\section*{Gettering of iron by an aluminium--silicon melt: limits and scaling}

\subsection*{The segregation coefficient}

An Al--Si melt on a silicon wafer takes up a dissolved metal until the chemical potential of the metal is the same in both phases. The ratio of the metal's number densities in the melt and in the solid is then the segregation coefficient, $k=C_L/C_{\mathrm{Si}}$. Four premises tie it to the silicide solubility.

\begin{enumerate}
\item Temperature $T$ and pressure are uniform. The melt has atomic density $N_L$ and is saturated with silicon, whose activity is taken as 1 in both phases.
\item The metal activity $a$ is defined by $\mu=\mu^\circ+k_BT\ln a$, with the pure solid metal at $T$ as the standard state for every phase.
\item The metal is dilute and obeys Henry's law. In the melt $a=\gamma_L x$, with atom fraction $x=C_L/N_L$ and an activity coefficient $\gamma_L$ independent of $x$. In the silicon $a$ is proportional to $C_{\mathrm{Si}}$.
\item No compound forms other than one silicide, $\mathrm{MSi}_m$. The solubility $C_{\mathrm{eq}}$ is the dissolved concentration in equilibrium with it, in silicon with the doping of the wafer.
\end{enumerate}

Let $\Delta g_f$ be the Gibbs energy, per metal atom, of the reaction $\mathrm{M}+m\,\mathrm{Si}\to\mathrm{MSi}_m$. At unit silicon activity, equilibrium with the silicide fixes the metal activity at $a^*=\exp(\Delta g_f/k_BT)$. The silicon holds $C_{\mathrm{eq}}$ at that activity, which sets its Henry constant. Equal activity in the two phases therefore means
\begin{equation}
a=a^*\frac{C_{\mathrm{Si}}}{C_{\mathrm{eq}}}=\gamma_L\frac{C_L}{N_L},
\label{eq:activity}
\end{equation}
and hence
\begin{equation}
k=\frac{C_L}{C_{\mathrm{Si}}}=\frac{N_L\,a^*}{\gamma_L\,C_{\mathrm{eq}}}.
\label{eq:k}
\end{equation}

Our example is a model of iron in intrinsic silicon at $800\,^\circ$C, or $T_0=1073$~K. Its assumed parameters are $N_L=5 \times 10^{22}$~cm$^{-3}$, $a^*=5 \times 10^{-4}$, $\gamma_L=0.025$ and $C_{\mathrm{eq}}=3 \times 10^{12}$~cm$^{-3}$. They give $k=3.33 \times 10^{8}$. This and all later numbers describe the model and are not measured properties of iron.

\subsection*{Dimensional analysis}

The four quantities on the right of Eq.~\eqref{eq:k} contain one dimension, number density, so they form three pure numbers: $N_L/C_{\mathrm{eq}}$, $a^*$ and $\gamma_L$. A change of standard state multiplies $a^*$ and $\gamma_L$ by the same factor and cannot change $k$. These two must enter as a ratio:
\begin{equation}
x^*=\frac{a^*}{\gamma_L},\qquad k=x^*\,\frac{N_L}{C_{\mathrm{eq}}}.
\end{equation}
This is a pure power law. An error of a factor of two in any one input is a factor of two in $k$. The melt is richer in metal than the solid when $x^*$ exceeds $C_{\mathrm{eq}}/N_L=6.0 \times 10^{-11}$, and the model has $x^*=0.020$.

To interpret $x^*$, define the saturation ratio $u=C_{\mathrm{Si}}/C_{\mathrm{eq}}$, which cannot exceed 1 at equilibrium. Equation~\eqref{eq:activity} becomes $x=x^*u$. For $x^*\ll1$ the melt stays dilute up to silicide saturation, and $x^*$ is its saturation content according to Henry's law. For $x^*$ of order 1 or larger, $x^*$ is an extrapolated value, and the premise of dilution requires $u\ll1/x^*$.

The silicide serves as a reference and need not be present. The ratio $a^*/C_{\mathrm{eq}}$ is a property of the solid solution, so a more stable silicide lowers $a^*$ and $C_{\mathrm{eq}}$ by the same factor and leaves $k$ unchanged. Take both from the same equilibrium: using the silicide solubility with $a^*=1$ would overestimate $k$ by $1/a^*=2000$.

Now give the wafer a thickness $L$ and the melt a thickness $d$, both counted after the melt has formed. The wafer starts with a metal concentration $C_0$, which diffuses with diffusivity $D$ for a time $t$. These quantities add three pure numbers: $d/L$, $C_0/C_{\mathrm{eq}}$ and $\tau=Dt/L^2$. We take $L=200~\mu$m, $d=1~\mu$m and $C_0=10^{12}$~cm$^{-3}$, and vary one parameter at a time.

\subsection*{Melt thickness}

Suppose the melt starts clean, no metal enters or leaves the system, and no silicide remains at equilibrium. Conservation per unit area reads $C_0L=C_{\mathrm{Si}}L+C_Ld$, so
\begin{equation}
\frac{C_{\mathrm{Si}}}{C_0}=\frac{1}{1+K},\qquad K=\frac{kd}{L}.
\label{eq:residue}
\end{equation}
The capacity ratio $K$ is the amount of metal in the melt divided by the amount in the wafer. Geometric series in $K$ and in $1/K$ give the two limits:
\begin{equation}
\frac{C_{\mathrm{Si}}}{C_0}=
\begin{cases}
1-K+O(K^2), & K\ll1,\\
\dfrac{1}{K}\left[1-\dfrac{1}{K}+O(K^{-2})\right], & K\gg1.
\end{cases}
\end{equation}
A sink of small capacity removes a fraction proportional to its thickness. A sink of large capacity leaves a fraction inversely proportional to its thickness. The crossover is $K=1$, where half the metal is removed, at $d_c=L/k$.

The model has $K=1.67 \times 10^{6}$ and leaves $C_{\mathrm{Si}}=6.00 \times 10^{5}$~cm$^{-3}$. Its crossover thickness, $d_c=6.0 \times 10^{-4}$~nm, is smaller than the atomic spacing $N_L^{-1/3}=0.27$~nm. Any melt at least one atomic spacing thick is therefore on the large-$K$ side.

\subsection*{Temperature}

Hold $N_L$ and $d$ fixed and assume Arrhenius forms with constant energies,
\begin{equation}
a^*\propto e^{h_f/k_BT},\qquad
\gamma_L\propto e^{h_L/k_BT},\qquad
C_{\mathrm{eq}}\propto e^{-h_S/k_BT},
\end{equation}
where $\gamma_L$ is followed along the silicon-saturated melt composition. Substitution in Eq.~\eqref{eq:k} gives
\begin{equation}
k(T)=k(T_0)\exp\left[\Theta\left(\frac{T_0}{T}-1\right)\right],\qquad
\Theta=\frac{Q}{k_BT_0},\qquad Q=h_S+h_f-h_L.
\label{eq:temp}
\end{equation}
The slope of $k$ thus differs from that of $1/C_{\mathrm{eq}}$ by the energy $h_f-h_L$. For $Q>0$, cooling raises $k$. If $Q\ll k_BT$, the exponential flattens to $k\simeq k(T_0)e^{-\Theta}(1+Q/k_BT)$. If $Q\gg k_BT$, small temperature changes matter: with $\delta=(T-T_0)/T_0$,
\begin{equation}
\ln\frac{k(T)}{k(T_0)}=-\frac{\Theta\delta}{1+\delta}=-\Theta\delta\left[1-\delta+O(\delta^2)\right],
\end{equation}
so to first order $k$ falls by a factor $e$ for a rise of $T_0/\Theta$.

Assume $h_f=-0.8$~eV, $h_L=-0.5$~eV and $h_S=2.9$~eV over an assumed range from $700$ to $1000\,^\circ$C. Then $Q=2.6$~eV and $\Theta=28.1$, which is the steep regime, with $T_0/\Theta=38.2$~K. Across the range $k$ falls from $5.99 \times 10^{9}$ to $4.02 \times 10^{6}$.

Setting $K=1$ with Eq.~\eqref{eq:temp} locates the temperature at which the melt would keep half the metal:
\begin{equation}
T_c=\frac{T_0}{1-\Theta^{-1}\ln K(T_0)},\qquad \ln K(T_0)<\Theta.
\end{equation}
The extrapolated value, $T_c=2190$~K, lies above the assumed range. At the top of that range $K$ is still $2.01 \times 10^{4}$.

\subsection*{Metal load}

Raising $C_0$ can bend Henry's law in the melt, and it can saturate the system. To see which happens first, replace $\gamma_L$ by $\gamma_Le^{\varepsilon x}$, with an interaction parameter $\varepsilon>0$. Keep $N_L$ and $d$ fixed and $x\ll1$. Equal activity now requires $xe^{\varepsilon x}=x^*u$. With $w=\varepsilon x$ and $z=\varepsilon x^*u$ this is $we^w=z$, whose solution is the principal branch of the Lambert function, $w=W(z)$. The concentration ratio becomes
\begin{equation}
k_{\mathrm{eff}}=\frac{C_L}{C_{\mathrm{Si}}}=k\,\frac{W(z)}{z}.
\end{equation}
For small $z$, iterate $w=ze^{-w}$. For large $z$, iterate $w=\ln z-\ln w$. The results are
\begin{equation}
\frac{k_{\mathrm{eff}}}{k}\simeq
\begin{cases}
1-z+\tfrac{3}{2}z^2, & z\ll1,\\
\dfrac{\ln z-\ln\ln z}{z}, & z\gg1,
\end{cases}
\end{equation}
with the crossover at $z$ of order 1.

Since $u\le1$, $z$ cannot exceed $\varepsilon x^*$. An assumed $\varepsilon=5$ gives $\varepsilon x^*=0.10$, so the model saturates before it reaches this crossover, with $k_{\mathrm{eff}}/k=0.913$ at saturation. At the load of our example the relative correction is $z=2.0 \times 10^{-8}$.

Putting $u=1$ in the metal balance gives the saturating load,
\begin{equation}
C_{\mathrm{sat}}=C_{\mathrm{eq}}\left[1+K\,\frac{W(\varepsilon x^*)}{\varepsilon x^*}\right]=4.56 \times 10^{18}~\mathrm{cm}^{-3}.
\end{equation}
A load between $C_{\mathrm{eq}}$ and $C_{\mathrm{sat}}$ exceeds the solubility of the wafer, yet leaves no silicide at equilibrium. Above $C_{\mathrm{sat}}$ the silicide takes every further atom, and $C_{\mathrm{Si}}$ stays at $C_{\mathrm{eq}}$.

\subsection*{Doping}

Let the dissolved metal be either neutral or singly positive, with ionised fraction $f$ in intrinsic silicon. Assume nondegenerate carriers, fully ionised dopants, no metal--dopant pairs and too little metal to affect charge neutrality. Assume also that doping leaves $a^*$, $\gamma_L$ and the neutral concentration at a given activity unchanged.

By mass action, the ratio of ionised to neutral metal is proportional to the hole density $p$. Doping therefore multiplies $C_{\mathrm{eq}}$ by $1-f+fs$, where $s=p/n_i$ and $n_i$ is the intrinsic carrier density. With acceptor and donor densities $N_a$ and $N_d$, neutrality reads $p-n_i^2/p=N_a-N_d$. Writing $k_i$ for the intrinsic value of $k$, we obtain
\begin{equation}
\frac{k}{k_i}=\frac{1}{1-f+fs},\qquad
s=\nu+\sqrt{1+\nu^2},\qquad
\nu=\frac{N_a-N_d}{2n_i}.
\end{equation}
For light doping $s\simeq1+\nu$, for heavy acceptor doping $s\simeq(N_a-N_d)/n_i$, and for heavy donor doping $s\simeq1/(2|\nu|)$. Hence
\begin{equation}
\frac{k}{k_i}\simeq
\begin{cases}
1-f\nu, & |\nu|\ll1,\\
\dfrac{1}{2f\nu}\left[1-\dfrac{1-f}{2f\nu}\right], & \nu\gg1/f,\\
\dfrac{1}{1-f}\left[1-\dfrac{f}{2(1-f)|\nu|}\right], & -\nu\gg1/(1-f).
\end{cases}
\end{equation}
Acceptors make the wafer compete with the melt. They halve $k$ at $s=1+1/f$, where $N_a-N_d=n_i(s-1/s)$. With assumed values $n_i=2 \times 10^{18}$~cm$^{-3}$ and $f=0.2$, this crossover lies at $1.17 \times 10^{19}$~cm$^{-3}$. Donors remove the ionised part of the solubility and can raise $k$ by at most $1/(1-f)=1.25$.

Because the activity is uniform at equilibrium, an acceptor-doped layer beneath the melt stores extra metal but leaves the concentration ratio between the melt and the wafer bulk unchanged.

\subsection*{Time}

Return to the intrinsic wafer and Henry's law, with $C_0<C_{\mathrm{eq}}$ uniform and fully dissolved. Take $D$ constant and the free face sealed. The melt starts clean, is well mixed, and stays in equilibrium with the silicon at a fixed interface. Let $c=C_{\mathrm{Si}}/C_0$, and let $\xi$ be the distance from the sealed face in units of $L$. Fick's law gives
\begin{equation}
\frac{\partial c}{\partial\tau}=\frac{\partial^2c}{\partial\xi^2},\qquad
\left.\frac{\partial c}{\partial\xi}\right|_{\xi=0}=0,\qquad
K\left.\frac{\partial c}{\partial\tau}\right|_{\xi=1}=-\left.\frac{\partial c}{\partial\xi}\right|_{\xi=1}.
\end{equation}
The last condition says that metal leaving the wafer accumulates in the melt. Besides the constant equilibrium solution, there are modes $\cos(\lambda_j\xi)\,e^{-\lambda_j^2\tau}$, whose $\lambda_j$ are the positive roots of
\begin{equation}
\tan\lambda=-K\lambda.
\label{eq:modes}
\end{equation}

The modes are orthogonal under the product $\int_0^1\phi\psi\,d\xi+K\phi(1)\psi(1)$, whose last term represents the melt. Mode $j$ has squared norm $(1+K\cos^2\lambda_j)/2$. Its wafer average is $\sin\lambda_j/\lambda_j$, and so is its product with the initial state, which is 1 in the wafer and 0 in the melt. Projecting the initial state and using Eq.~\eqref{eq:modes} gives the mean concentration
\begin{equation}
\bar c=\frac{1}{1+K}+\sum_{j\ge1}A_je^{-\lambda_j^2\tau},\qquad
A_j=\frac{2}{\lambda_j^2+K^{-1}+K^{-2}}.
\end{equation}

The first root lies between $\pi/2$ and $\pi$. Expanding the tangent about these ends gives $\lambda_1\simeq\pi(1-K)$ for small $K$ and $\lambda_1\simeq\pi/2+2/(\pi K)$ for large $K$. The slowest time constant is therefore
\begin{equation}
t_1=\frac{L^2}{D\lambda_1^2}\simeq
\begin{cases}
\dfrac{L^2}{\pi^2D\,(1-K)^2}, & K\ll1,\\
\dfrac{4L^2}{\pi^2D}\left(1-\dfrac{8}{K\pi^2}\right), & K\gg1.
\end{cases}
\end{equation}
Over the whole range of $K$, $t_1$ changes by a factor of four. For large $K$, the slowest mode decays to the equilibrium residue of Eq.~\eqref{eq:residue} at
\begin{equation}
t_\times=t_1\ln\left[A_1(1+K)\right]\simeq\frac{4L^2}{\pi^2D}\ln\left(K\,\frac{8}{\pi^2}\right).
\end{equation}
Before $t_\times$ diffusion limits the cleaning, and after it the capacity of the melt does.

An assumed $D=10^{-6}$~cm$^{2}$/s gives $t_1=162$~s and $t_\times=2290$~s. The mean concentration falls to one hundredth of $C_0$ after $713$~s, when the second mode is already less than a millionth of the first. A tenfold larger $k$ would shorten that time by a fraction of just $1.2 \times 10^{-5}$. It would lower the final residue tenfold, and delay $t_\times$ by about $373$~s. For an anneal that ends well before $t_\times$, the controlling group is thus $Dt/L^2$; for one that ends well after it, the controlling group is $kd/L$.

As the anneal time $t$ grows, the mean concentration $\bar c$, plotted as the equilibrium residue plus the slowest mode, first falls along practically the same exponential for $k=3.33 \times 10^{8}$ and for $10k$, with $L=200~\mu$m, $d=1~\mu$m and $D=10^{-6}$~cm$^{2}$/s held fixed. The two curves part only near $t_\times=2290$~s, where the capacity of the melt takes over from diffusion. They level off at their residues $1/(1+K)$, which are $6.0 \times 10^{-7}$ and $6.0 \times 10^{-8}$.

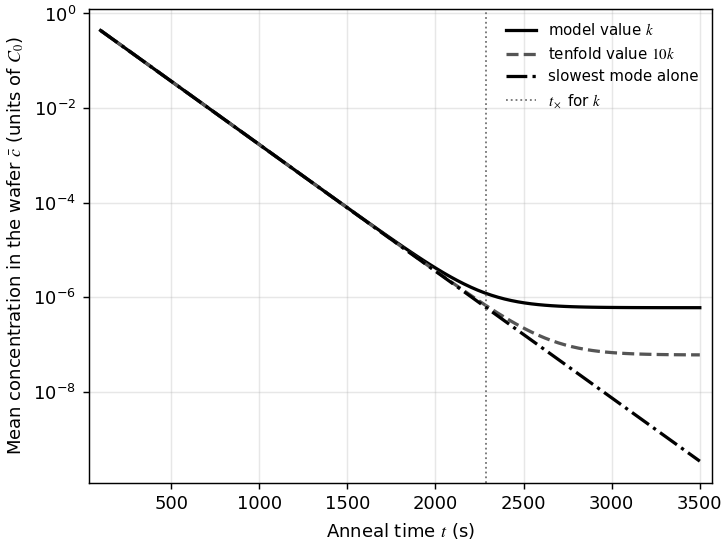

\subsection*{Crossovers of the model}

\begin{center}
\begin{tabular}{llll}
\hline
Parameter & Condition & Crossover & Example \\
\hline
Melt thickness & $K=1$ & $6.0 \times 10^{-4}$ nm (extrapolated) & $1~\mu$m \\
Temperature & $K=1$ & $2190$ K (extrapolated) & $1073$ K \\
Metal load & $u=1$ & $4.56 \times 10^{18}$ cm$^{-3}$ & $10^{12}$ cm$^{-3}$ \\
Net acceptor density & $k=k_i/2$ & $1.17 \times 10^{19}$ cm$^{-3}$ & 0 \\
Anneal time & $t=t_\times$ & $2290$ s & variable \\
\hline
\end{tabular}
\end{center}